# Inverse-square-root addition law for the etching of silicon by hydrogen chloride

**Statement to be proved.** Silicon is etched by the net reaction

$$\mathrm{Si(s)}+2\,\mathrm{HCl(g)}\rightarrow\mathrm{SiCl_2(g)}+\mathrm{H_2(g)}.$$

Let HCl at pressure $P$ adsorb irreversibly on two sites with constant $k_a$, and let SiCl$_2$ and H$_2$ desorb from pairs of adsorbed atoms with constants $k_C$ and $k_H$. Under the premises of part 1, the steady number of Si atoms removed per site and per unit time is

$$R=\left[k_C^{-1/2}+k_H^{-1/2}+\left(\frac{k_aP}{2}\right)^{-1/2}\right]^{-2}.$$

## 1. Premises and conventions

**P1. Sites.** The surface carries $n_s$ equivalent sites per unit area. A site is vacant (symbol $*$), holds one Cl atom, or holds one H atom. The fractions of sites in these three states are $\theta_v$, $\theta_{Cl}$ and $\theta_H$. They are non-negative and obey

$$\theta_{Cl}+\theta_H+\theta_v=1. \tag{1}$$

The removal of a Si atom exposes an equivalent site, so $n_s$ stays constant while the surface recedes.

**P2. Gas.** HCl is an ideal gas at the temperature $T$ of the surface. Its partial pressure $P>0$ at the surface is uniform and constant in time. The products are carried away and do not adsorb again.

**P3. Mechanism.** The mechanism consists of three irreversible steps:

$$\mathrm{HCl(g)}+2*\rightarrow\mathrm{H}^*+\mathrm{Cl}^*\qquad\text{(adsorption)},$$

$$2\,\mathrm{Cl}^*+\mathrm{Si(s)}\rightarrow\mathrm{SiCl_2(g)}+2*\qquad\text{(silicon removal)},$$

$$2\,\mathrm{H}^*\rightarrow\mathrm{H_2(g)}+2*\qquad\text{(hydrogen removal)}.$$

Recombination of adsorbed H and Cl to HCl is thereby excluded, as is the formation of other chlorides. The solid has unit activity, so its concentration does not appear in the rates.

**P4. Independent occupation.** Each step takes place on a pair of neighbouring sites, and the occupations of the two sites are statistically independent. The probability that both sites of a pair are in a given state is then the square of the fraction of sites in that state.

**P5. Rate constants.** The constants $k_a$, $k_C$ and $k_H$ are positive and independent of coverage. They count *events per site and per unit time*, and they include the geometrical number of pairs per site. One event consumes one HCl molecule, or releases one SiCl$_2$ molecule, or releases one H$_2$ molecule. Thus $k_C$ and $k_H$ have the unit s$^{-1}$, and $k_a$ has the unit Pa$^{-1}$ s$^{-1}$.

## 2. Rates and balance equations

By P2 the rate at which molecules strike the surface is proportional to $P$. By P4 an adsorption event finds a vacant pair with probability $\theta_v^2$, and the two desorption events find their pairs with probabilities $\theta_{Cl}^2$ and $\theta_H^2$. With the convention P5, the event rates per site are

$$r_a=k_aP\,\theta_v^2,\qquad r_C=k_C\,\theta_{Cl}^2,\qquad r_H=k_H\,\theta_H^2. \tag{2}$$

An adsorption event adds one Cl atom and one H atom to the surface. A desorption event takes away two atoms of the same kind. The coverages therefore change according to

$$\frac{d\theta_{Cl}}{dt}=k_aP\,\theta_v^2-2k_C\,\theta_{Cl}^2,\qquad \frac{d\theta_H}{dt}=k_aP\,\theta_v^2-2k_H\,\theta_H^2. \tag{3}$$

The vacant fraction follows from (1), so the two equations (3) form a closed system. Each SiCl$_2$ molecule carries away one Si atom, and the other two steps carry away none. The silicon removal rate per site is therefore $r_C$, and its steady value is denoted by $R$.

## 3. Steady state

**Step 1: equate the fluxes.** Setting both derivatives in (3) to zero gives $r_a=2r_C$ and $r_a=2r_H$. Hence

$$r_C=r_H=\frac{r_a}{2}=R.$$

Two HCl molecules are consumed and one H$_2$ molecule is released per Si atom removed, which reproduces the net reaction. Define the supply constant

$$k_P=\frac{k_aP}{2}, \tag{4}$$

in which the factor $1/2$ expresses the need for two adsorption events per Si atom. The steady conditions then take the symmetric form

$$R=k_C\,\theta_{Cl}^2=k_H\,\theta_H^2=k_P\,\theta_v^2. \tag{5}$$

**Step 2: exclude a vanishing rate.** If $R$ were zero, (5) with positive constants would force all three fractions to vanish. That contradicts (1), so $R>0$.

**Step 3: express the fractions through the rate.** The fractions are non-negative, which selects the positive square roots in (5):

$$\theta_{Cl}=\sqrt{\frac{R}{k_C}},\qquad\theta_H=\sqrt{\frac{R}{k_H}},\qquad\theta_v=\sqrt{\frac{R}{k_P}}. \tag{6}$$

**Step 4: apply the site balance.** Inserting (6) into (1) and taking out the common factor gives

$$\sqrt R\,S=1,\qquad S=k_C^{-1/2}+k_H^{-1/2}+k_P^{-1/2}.$$

Thus $R^{-1/2}=S$: the inverse square roots of the three constants add to the inverse square root of the rate. Solving for $R$ and restoring (4) gives

$$\boxed{R=\left[k_C^{-1/2}+k_H^{-1/2}+\left(\frac{k_aP}{2}\right)^{-1/2}\right]^{-2}} \tag{7}$$

**Step 5: find the coverages and verify.** Let the index $i$ run over the three pairs $(k_i,\theta_i)=(k_C,\theta_{Cl})$, $(k_H,\theta_H)$ and $(k_P,\theta_v)$. With $\sqrt R=1/S$, equation (6) becomes

$$\theta_i=\frac{k_i^{-1/2}}{S}. \tag{8}$$

These three numbers are positive, they add to 1, and each gives $k_i\theta_i^2=S^{-2}$. They therefore satisfy (1) and (5), so a steady state exists. Steps 1 to 4 left no freedom of choice, so it is unique. Equations (7) and (8) hold for all positive values of the constants under P1 to P5.

**Step 6: convert to constants that count atoms.** If the desorption terms in (3) are written as $k_C'\theta_{Cl}^2$ and $k_H'\theta_H^2$, then $k_C'=2k_C$ and $k_H'=2k_H$. Each term of $S$ then contains a factor $\sqrt2$, and the same law reads

$$R=\tfrac12\left[k_C'^{\,-1/2}+k_H'^{\,-1/2}+(k_aP)^{-1/2}\right]^{-2}.$$

## 4. Approach to the steady state

**The coverages stay physical.** The allowed states form the triangle $\theta_{Cl}\ge0$, $\theta_H\ge0$, $\theta_{Cl}+\theta_H\le1$. On the edge $\theta_{Cl}=0$, equation (3) gives $d\theta_{Cl}/dt=2k_P\theta_v^2\ge0$, and the same holds for hydrogen on the edge $\theta_H=0$. On the edge $\theta_v=0$ it gives $d\theta_v/dt=2k_C\theta_{Cl}^2+2k_H\theta_H^2>0$. The flow points outward on no edge, so a solution that starts in the triangle remains in it.

**Every solution converges.** Define

$$\Phi=\tfrac23\left(k_C\theta_{Cl}^3+k_H\theta_H^3+k_P\theta_v^3\right),\qquad\theta_v=1-\theta_{Cl}-\theta_H.$$

Its partial derivatives are

$$\frac{\partial\Phi}{\partial\theta_{Cl}}=2k_C\theta_{Cl}^2-2k_P\theta_v^2,\qquad\frac{\partial\Phi}{\partial\theta_H}=2k_H\theta_H^2-2k_P\theta_v^2.$$

These are the negatives of the right-hand sides of (3). By the chain rule,

$$\frac{d\Phi}{dt}=-\left(\frac{d\theta_{Cl}}{dt}\right)^2-\left(\frac{d\theta_H}{dt}\right)^2\le0.$$

LaSalle's invariance theorem applies to a smooth flow that stays in a closed bounded set and along which a smooth function does not increase. It states that each solution approaches the set on which the time derivative of that function vanishes. Here that set is the single steady state (8). The removal rate therefore tends to (7) from any initial coverage.

**Relaxation rates.** Let $\delta$ be the column of the deviations of $\theta_{Cl}$ and $\theta_H$ from their steady values. To first order in $\delta$, equation (3) gives $d\delta/dt=-M\delta$, with

$$M=4\begin{pmatrix}k_P\theta_v+k_C\theta_{Cl}&k_P\theta_v\\k_P\theta_v&k_P\theta_v+k_H\theta_H\end{pmatrix}.$$

By (6), $k_i\theta_i=\sqrt{Rk_i}$. The two roots of the characteristic equation of $M$ are then

$$\lambda_\pm=2\sqrt R\left[2\sqrt{k_P}+\sqrt{k_C}+\sqrt{k_H}\pm\sqrt{4k_P+\left(\sqrt{k_C}-\sqrt{k_H}\right)^2}\right]. \tag{9}$$

Their sum is positive, and so is their product,

$$\det M=16R\left(\sqrt{k_Pk_C}+\sqrt{k_Pk_H}+\sqrt{k_Ck_H}\right).$$

Both roots are thus real and positive. Small deviations decay as a sum of two exponentials, of which the slower has the time constant $\tau=1/\lambda_-$.

## 5. Consequences of the law

### (a) Bounds

Let $k_{\min}$ be the smallest of $k_C$, $k_H$ and $k_P$. The sum $S$ exceeds its largest term and is at most three times that term, so $k_{\min}^{-1/2}<S\le3k_{\min}^{-1/2}$. Taking the inverse square gives

$$\frac{k_{\min}}{9}\le R<k_{\min}.$$

The lower bound is reached when the three constants are equal.

### (b) Control of the rate by each step

Define the degree of control of step $i$ as $X_i=\partial\ln R/\partial\ln k_i$, with the other two constants fixed. Since $\ln R=-2\ln S$ and $\partial S/\partial\ln k_i=-\tfrac12k_i^{-1/2}$, equation (8) gives

$$X_i=\frac{k_i^{-1/2}}{S}=\theta_i. \tag{10}$$

The degree of control of a step equals the fraction of sites in the state that the step consumes. By (1), the three degrees of control add to 1. Each is positive, so raising any one constant raises the rate.

### (c) Dependence on pressure

As $P\to\infty$ the third term of $S$ vanishes. Define the resulting saturation rate and a characteristic pressure by

$$R_\infty=\left(k_C^{-1/2}+k_H^{-1/2}\right)^{-2},\qquad P_0=\frac{2R_\infty}{k_a}. \tag{11}$$

Then $k_P=R_\infty P/P_0$, and (7) becomes

$$R=\frac{R_\infty}{\left(1+\sqrt{P_0/P}\right)^2}. \tag{12}$$

Equivalently, $R^{-1/2}$ is a linear function of $P^{-1/2}$, with intercept $R_\infty^{-1/2}$ and slope $\sqrt{2/k_a}$. The pressure enters through $k_P$, which is proportional to it, so (10) gives the reaction order in HCl:

$$n=\frac{\partial\ln R}{\partial\ln P}=\theta_v=\frac{1}{1+\sqrt{P/P_0}}. \tag{13}$$

The order tends to 1 as $P\to0$, where $R$ approaches $k_aP/2$, and it tends to 0 as $P\to\infty$. At $P=P_0$ the order is $1/2$ and the rate is $R_\infty/4$. Setting $R=fR_\infty$ in (12), with $0<f<1$, gives $\sqrt{P_0/P}=(1-\sqrt f)/\sqrt f$. The pressure needed to reach the fraction $f$ of saturation is therefore

$$P_f=\frac{f\,P_0}{\left(1-\sqrt f\right)^2}. \tag{14}$$

### (d) Limitation by SiCl$_2$ desorption

Taking the factor $k_C^{-1/2}$ out of $S$ gives

$$R=\frac{k_C}{(1+\varepsilon)^2},\qquad\theta_{Cl}=\frac{1}{1+\varepsilon},\qquad\varepsilon=\sqrt{\frac{k_C}{k_H}}+\sqrt{\frac{k_C}{k_P}}. \tag{15}$$

Call the etching *limited by SiCl$_2$ desorption* when the degree of control of this step exceeds those of the other two together. By (10) this means $\theta_{Cl}>1/2$, that is, $\varepsilon<1$. In the limit $\varepsilon\to0$ chlorine fills the surface and $R/k_C\to1$.

The identity $(1-2\varepsilon)(1+\varepsilon)^2=1-3\varepsilon^2-2\varepsilon^3$ has a right-hand side below 1, so $(1+\varepsilon)^{-2}>1-2\varepsilon$. The relative shortfall of the rate from $k_C$ therefore obeys

$$0<1-\frac{R}{k_C}<2\varepsilon. \tag{16}$$

To first order in $\varepsilon$ the shortfall equals $2\varepsilon$, so it is set by the square roots of the ratios of the constants.

## 6. Temperature dependence and etch velocity

Three further premises connect the constants with temperature and the rate with a thickness.

**P6. Sticking.** A molecule of mass $m$ that strikes the bare surface adsorbs with a probability $s_0$ that is independent of temperature. The incident molecules have a Maxwell velocity distribution.

**P7. Desorption.** The desorption constants have the Arrhenius form

$$k_C=\nu_Ce^{-E_C/k_BT},\qquad k_H=\nu_He^{-E_H/k_BT}, \tag{17}$$

where $k_B$ is the Boltzmann constant and the prefactors and energies are independent of temperature.

**P8. Geometry.** The solid has the diamond lattice with a fixed cube edge $a$. Its surface is a (100) plane with one site per surface atom.

**Adsorption constant.** The number density of the gas is $P/k_BT$. Integrating the normal velocity $u$ over the molecules that move toward the surface gives the incident flux

$$J=\frac{P}{k_BT}\int_0^\infty u\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du=\frac{P}{\sqrt{2\pi mk_BT}}.$$

On the bare surface, $\theta_v=1$, the number of adsorption events per unit area and time is $s_0J$ by P6 and $n_sk_aP$ by (2). Equating the two gives

$$k_a=\frac{s_0}{n_s\sqrt{2\pi mk_BT}}. \tag{18}$$

In the steady state the fraction of the incident molecules that react is $n_sr_a/J=s_0\theta_v^2$.

**Apparent activation energy.** Define $E_{app}=k_BT^2(\partial\ln R/\partial T)_P$. The chain rule and (10) give

$$E_{app}=\sum_i\theta_i\,k_BT^2\left(\frac{\partial\ln k_i}{\partial T}\right)_P.$$

By (17) the two desorption steps contribute $\theta_{Cl}E_C$ and $\theta_HE_H$. By (18), $k_P$ is proportional to $T^{-1/2}$ at fixed pressure, so adsorption contributes $-\tfrac12\theta_vk_BT$. Hence

$$E_{app}=\theta_{Cl}E_C+\theta_HE_H-\tfrac12\theta_vk_BT. \tag{19}$$

**Etch velocity.** The cubic cell of the diamond lattice contains 8 atoms, arranged in four (100) planes of 2 atoms each. The site density is thus $n_s=2/a^2$, and the atom density of the solid is $n_{Si}=8/a^3$. The surface loses $n_sR$ atoms per unit area and time, so it recedes with the velocity

$$v=\frac{n_sR}{n_{Si}}=\frac{a}{4}\,R. \tag{20}$$

One atomic layer, of thickness $a/4$, is removed in the time $1/R$.

## 7. Numerical illustration: a model Si(100) surface at 1100 K

**Data.** The given conditions are $T$ = 1100 K and $P$ = 100 Pa, and the mass of HCl is $m$ = 36.46 amu. The following parameters are assumed, and all results below belong to the model that they define.

| Assumed parameter | Value |
|---|---|
| Cube edge $a$ | 0.54 nm |
| Sticking probability $s_0$ | 0.1 |
| Prefactor $\nu_C$ | 1.0 × 10¹⁵ s$^{-1}$ |
| Activation energy $E_C$ | 3.0 eV |
| Prefactor $\nu_H$ | 1.0 × 10¹⁵ s$^{-1}$ |
| Activation energy $E_H$ | 2.5 eV |

**Constants.** The thermal energy is $k_BT$ = 0.0948 eV. The site density is $n_s$ = 6.86 × 10¹⁴ cm$^{-2}$, and the incident flux is $J$ = 1.32 × 10²⁰ cm$^{-2}$ s$^{-1}$. Equation (18) gives $k_a$ = 192 Pa$^{-1}$ s$^{-1}$. Equations (17), (4) and (8) then give the following values.

| Step | $k_i$ (s$^{-1}$) | $k_i^{-1/2}$ (s$^{1/2}$) | $\theta_i=X_i$ |
|---|---|---|---|
| SiCl$_2$ desorption ($k_C$, $\theta_{Cl}$) | 18.0 | 0.236 | 0.897 |
| H$_2$ desorption ($k_H$, $\theta_H$) | 3520 | 0.0169 | 0.0642 |
| HCl supply ($k_P$, $\theta_v$) | 9590 | 0.0102 | 0.0389 |

**Rate.** The third column adds to $S$ = 0.2628 s$^{1/2}$. Equation (7) gives $R=S^{-2}$ = 14.5 s$^{-1}$. As a check, (2) gives the adsorption rate $r_a$ = 29.0 s$^{-1}$, which equals $2R$. The fraction of the incident HCl molecules that react is $s_0\theta_v^2$ = 1.51 × 10⁻⁴.

**Limiting step.** Equation (15) gives $\varepsilon$ = 0.115. This is below 1, so the etching is limited by SiCl$_2$ desorption. Both $k_H$ and $k_P$ exceed $k_C$ by a factor of more than 100, yet the rate lies 19.5 % below $k_C$, because hydrogen and vacancies together take up 10.3 % of the sites. The shortfall respects the bound (16), which is 23.0 %.

**Response to pressure.** Equation (11) gives $R_\infty$ = 15.7 s$^{-1}$ and $P_0$ = 0.163 Pa. By (13) the reaction order at the working pressure is $n$ = 0.0389. By (14) the fraction $f$ = 0.9 of the saturation rate is reached at 55.8 Pa, which is below the working pressure.

The rate (7) is compared with its bounds $k_{\min}$, the constant of the slowest step, and $k_{\min}/9$, as the pressure varies at $T$ = 1100 K with the assumed parameters fixed. The rate approaches $k_{\min}=k_P$ at low pressure, while at high pressure it levels off at $R_\infty$, which remains 12.9 % below $k_{\min}=k_C$. The slowest step alone overestimates the rate by the largest factor, 4.29, at the corner $k_P=k_C$, which lies at 0.188 Pa, just above $P_0$.

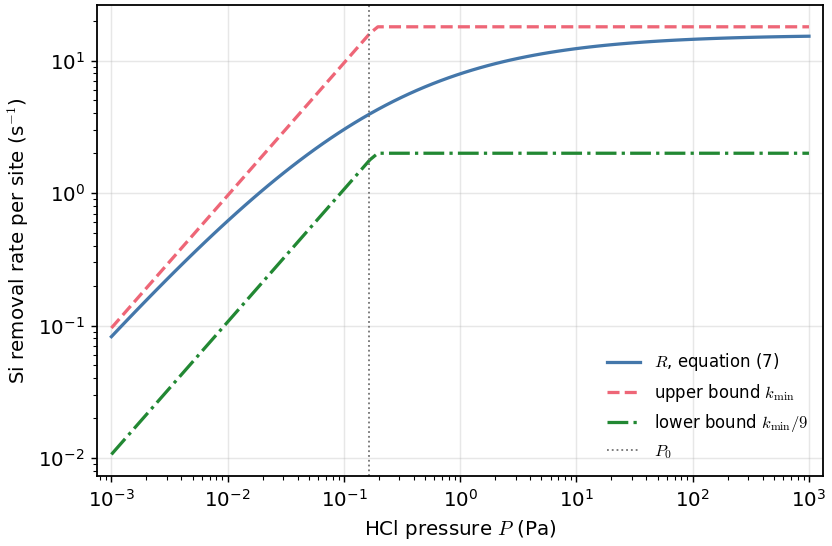

**Response to temperature.** Equation (19) gives $E_{app}$ = 2.85 eV, which lies between $E_H$ and $E_C$.

**Time scales.** Equation (9) gives the relaxation time $\tau$ = 2.35 ms. This is shorter than the time $1/R$ = 69.1 ms in which one atomic layer is removed.

**Answer.** At 1100 K and 100 Pa the model Si(100) surface has a chlorine coverage of 0.897 and loses 14.5 Si atoms per site per second. With a layer thickness $a/4$ = 0.135 nm, equation (20) gives the etch velocity $v$ = **1.95 nm/s**.